# Distribution of threshold drift from discrete traps

The threshold drift $X$ of a pull-up transistor after bias-temperature stress is a sum of a random number of random steps. With a Poisson number of charged traps of mean $N$ and exponential steps of mean $h$, the distribution of $X$ has two parts:

$$P(X=0)=e^{-N},\qquad f(x)=e^{-N-x/h}\sqrt{\frac{N}{hx}}\;I_1\!\left(2\sqrt{\frac{Nx}{h}}\right)\quad (x>0).$$

Here $I_1$ is the modified Bessel function of the first kind of order one. The variance of $X$ is $2h$ times its mean. The derivation follows from the premises below.

## Premises and conventions

The pull-up is a p-channel transistor. Its drift $X$ is the threshold magnitude $|V_T|$ at a fixed readout time after stress, minus the threshold magnitude of the same transistor before stress.

1. **Count.** The oxide has $m$ possible trap sites. Each is charged at readout with probability $N/m$, independently of the others, and the limit $m\to\infty$ is taken at fixed $N$.
2. **Steps.** Charged trap number $i$ raises $|V_T|$ by $\eta_i>0$. The steps are independent of each other and of the count, and each has the density $g_1(x)=e^{-x/h}/h$ for $x>0$.
3. **Addition.** The steps add: $X=\eta_1+\dots+\eta_M$, where $M$ is the number of charged traps, and $X=0$ if $M=0$.

The quantity $f$ is the density of the continuous part. It integrates to $1-e^{-N}$ over $x>0$, because the remaining weight sits at zero.

## Step 1: the number of charged traps

For finite $m$ the count is binomial:

$$P(M=n)=\frac{m(m-1)\cdots(m-n+1)}{m^n}\,\frac{N^n}{n!}\left(1-\frac{N}{m}\right)^{m}\left(1-\frac{N}{m}\right)^{-n}.$$

At fixed $n$ and $m\to\infty$, the first fraction tends to 1, since each of its $n$ factors does. The last bracket also tends to 1, and $(1-N/m)^m\to e^{-N}$. Therefore

$$p_n\equiv P(M=n)=e^{-N}\frac{N^n}{n!},\qquad n=0,1,2,\dots$$

This is the Poisson law. Its mean and its variance both equal $N$.

## Step 2: the sum of exactly $n$ steps

Let $g_n$ be the density of $\eta_1+\dots+\eta_n$. The claim is

$$g_n(x)=\frac{x^{n-1}e^{-x/h}}{h^n\,(n-1)!},\qquad n\ge 1.$$

For $n=1$ this is premise 2. If it holds for $n$, independence gives the density for $n+1$ as a convolution:

$$g_{n+1}(x)=\int_0^x g_n(u)\,g_1(x-u)\,du
=\frac{e^{-x/h}}{h^{n+1}(n-1)!}\int_0^x u^{n-1}\,du
=\frac{x^n e^{-x/h}}{h^{n+1}\,n!}.$$

The two exponentials combine to $e^{-x/h}$, which does not depend on $u$ and leaves the integral. The result is the claim with $n$ replaced by $n+1$, so the claim holds for every $n\ge1$.

## Step 3: averaging over the count

All steps are positive, so $X=0$ requires $M=0$. This gives the weight at zero, $P(X=0)=p_0=e^{-N}$.

For $x>0$ the possible counts $n\ge1$ contribute with their probabilities:

$$f(x)=\sum_{n=1}^{\infty}p_n\,g_n(x)
=e^{-N-x/h}\sum_{n=1}^{\infty}\frac{N^n x^{n-1}}{h^n\,n!\,(n-1)!}.$$

All terms are nonnegative, so the sum may be exchanged with an integral over $x$, and $f$ is indeed the density of the continuous part.

Set $z=Nx/h$ and $k=n-1$. The sum becomes

$$\frac1x\sum_{k=0}^{\infty}\frac{z^{k+1}}{k!\,(k+1)!}.$$

The power series of the Bessel function is

$$I_1(2\sqrt z)=\sum_{k=0}^{\infty}\frac{z^{k+1/2}}{k!\,(k+1)!}.$$

The sum is therefore $\sqrt z\,I_1(2\sqrt z)/x$. Since $\sqrt z/x=\sqrt{N/(hx)}$, the density is

$$f(x)=e^{-N-x/h}\sqrt{\frac{N}{hx}}\;I_1\!\left(2\sqrt{\frac{Nx}{h}}\right).$$

The square root in front does not make the density diverge at the origin. In the series for $f$, only the term $n=1$ survives as $x\to0^+$, and it gives the finite limit $f(0^+)=Ne^{-N}/h$.

## Step 4: mean, variance and skewness

One exponential step has the transform

$$\int_0^\infty e^{-sx}\,\frac{e^{-x/h}}{h}\,dx=\frac{1}{1+hs},\qquad s>-\frac1h.$$

For $n$ independent steps the transforms multiply. Averaging over the Poisson count then gives

$$\langle e^{-sX}\rangle=e^{-N}\sum_{n=0}^\infty\frac{1}{n!}\left(\frac{N}{1+hs}\right)^n
=\exp\!\left(-\frac{Nhs}{1+hs}\right).$$

Let $K(s)$ be the logarithm of this transform. It is finite in an interval around $s=0$, so its derivatives there give the moments. They are

$$K'(s)=-\frac{Nh}{(1+hs)^2},\qquad K''(s)=\frac{2Nh^2}{(1+hs)^3},\qquad K'''(s)=-\frac{6Nh^3}{(1+hs)^4}.$$

With the sign convention $e^{-sX}$, the mean is $-K'(0)$, the variance is $K''(0)$ and the third central moment is $-K'''(0)$. Hence

$$\mu=Nh,\qquad \sigma^2=2Nh^2=2h\,\mu,\qquad \langle(X-\mu)^3\rangle=6Nh^3.$$

The skewness is the third central moment divided by $\sigma^3$, which is $3/\sqrt{2N}$.

The factor 2 in the variance has two equal sources. At fixed count $n$, the variance of the sum is $nh^2$, with average $Nh^2$. The conditional mean $nh$ varies with the count, and its variance is $h^2N$. The law of total variance adds the two.

**Reading the parameters from data.** Solving the two moment relations for the parameters gives

$$h=\frac{\sigma^2}{2\mu},\qquad N=\frac{2\mu^2}{\sigma^2}.$$

If stress changes $N$ and leaves $h$ fixed, a plot of $\sigma^2$ against $\mu$ is a straight line through the origin with slope $2h$.

**Scaling with gate area.** Suppose $N=DA$ and $h=\kappa/A$, with gate area $A$ and constants $D$ and $\kappa$. Then $\mu=D\kappa$ does not depend on area, while $\sigma^2=2D\kappa^2/A$ grows as the transistor shrinks.

## Step 5: probability of exceeding a limit

Let $S(x)=P(X>x)$ for $x\ge0$. Subtracting the weight at zero and the continuous part up to $x$ from 1 gives

$$S(x)=1-e^{-N}-\int_0^x f(u)\,du.$$

A second form comes from the tails at fixed count. With $y=x/h$,

$$\int_x^\infty g_n(u)\,du=e^{-y}\sum_{k=0}^{n-1}\frac{y^k}{k!}.$$

To verify this, differentiate the right side with respect to $y$. Neighbouring terms cancel and leave $-e^{-y}y^{n-1}/(n-1)!$, which equals $-h\,g_n(hy)$, the derivative of the left side. Both sides vanish as $y\to\infty$, so they agree. Averaging over the count yields

$$S(x)=e^{-N-y}\sum_{n=1}^\infty\frac{N^n}{n!}\sum_{k=0}^{n-1}\frac{y^k}{k!}.$$

This is the probability that a Poisson number of mean $y$ is smaller than an independent Poisson number of mean $N$.

**Comparison with a normal law.** A normal law with the same $\mu$ and $\sigma$ has the tail

$$G(x)=\frac12\,\mathrm{erfc}\!\left(\frac{x-\mu}{\sigma\sqrt2}\right)\le\frac12\,e^{-(x-\mu)^2/(2\sigma^2)}\qquad(x\ge\mu).$$

Keeping only the term $n=1$ in $S$ gives the lower bound $S(x)\ge Ne^{-N}e^{-x/h}$. Together the bounds give

$$\frac{S(x)}{G(x)}\ge 2Ne^{-N}\exp\!\left(\frac{(x-\mu)^2}{2\sigma^2}-\frac{x}{h}\right).$$

The quadratic term outgrows the linear one, so this ratio tends to infinity with $x$. A normal law fitted to the mean and variance therefore underestimates the probability of sufficiently large drifts, by a factor that grows without bound.

## Numerical illustration: a model pull-up

Take a model pull-up transistor with these assumed parameters:

- gate width 50 nm and gate length 30 nm;
- mean areal density of charged traps after stress, $D$ = 4 × 10¹¹ cm⁻²;
- mean threshold step per trap, $h$ = 4 mV.

The mean number of charged traps is density times gate area, $N$ = 6. The moments follow from Step 4:

- mean drift $\mu=Nh$ = 24 mV;
- standard deviation $\sigma=\sqrt{2h\mu}$ = 13.9 mV;
- skewness $3/\sqrt{2N}$ = 0.866.

The probability that a transistor has no charged trap, and hence no drift, is $e^{-N}$ = 0.00248.

The next table gives the probability of exceeding three chosen drift limits. The column $S$ uses the integral of the density in Step 5, and the column $G$ uses the normal law with the same mean and variance.

| Limit (mV) | $S$, discrete traps | $G$, normal law |
|---|---|---|
| 40 | 0.128 | 0.124 |
| 60 | 0.0167 | 0.00469 |
| 80 | 0.00151 | 2.66 × 10⁻⁵ |

For a population of 10⁶ such pull-ups, the expected number beyond the 80 mV limit is the population times the tail probability. The trap model gives 1510 transistors, and the normal law gives 26.6. At this limit the normal law is too low by more than a factor of ten for the model transistor, although its mean and variance are the same.

The drift limit $x$ is varied in the plot of the tail probabilities $S$ and $G$, with $N$ = 6 and $h$ = 4 mV held fixed. The two curves nearly coincide at 40 mV, but beyond it the normal law falls off much faster, and the gap between them widens steadily on the logarithmic scale.

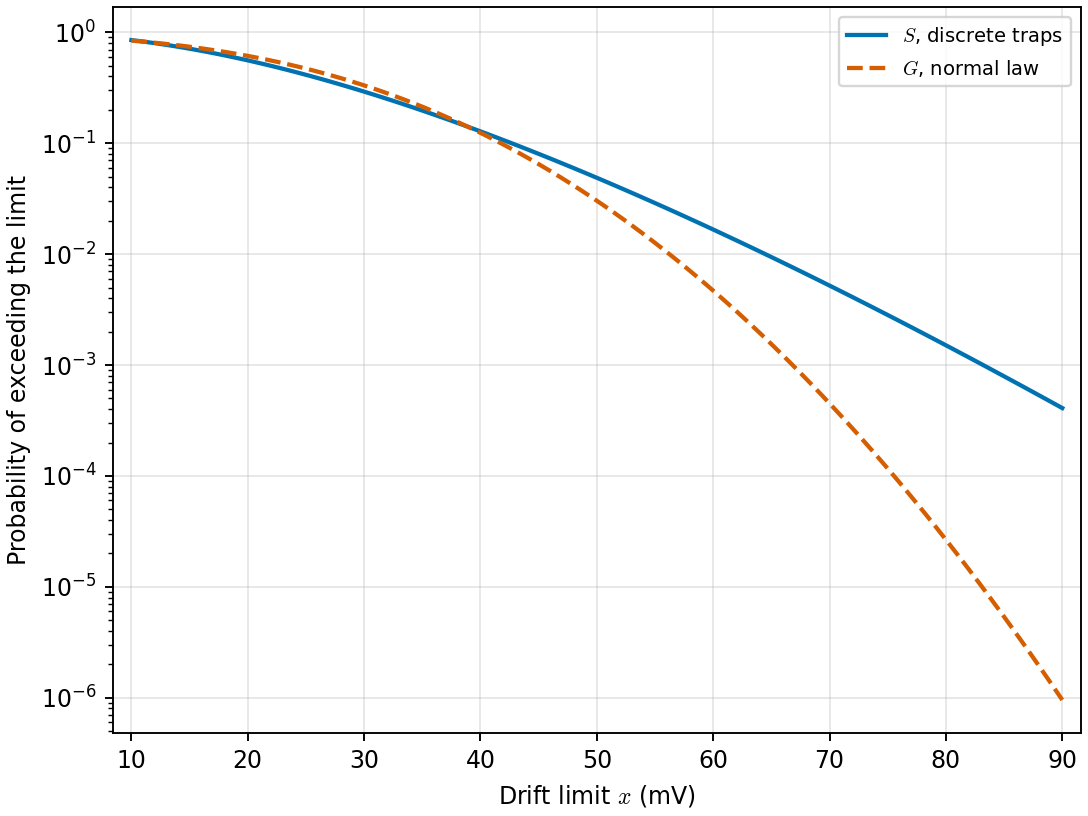

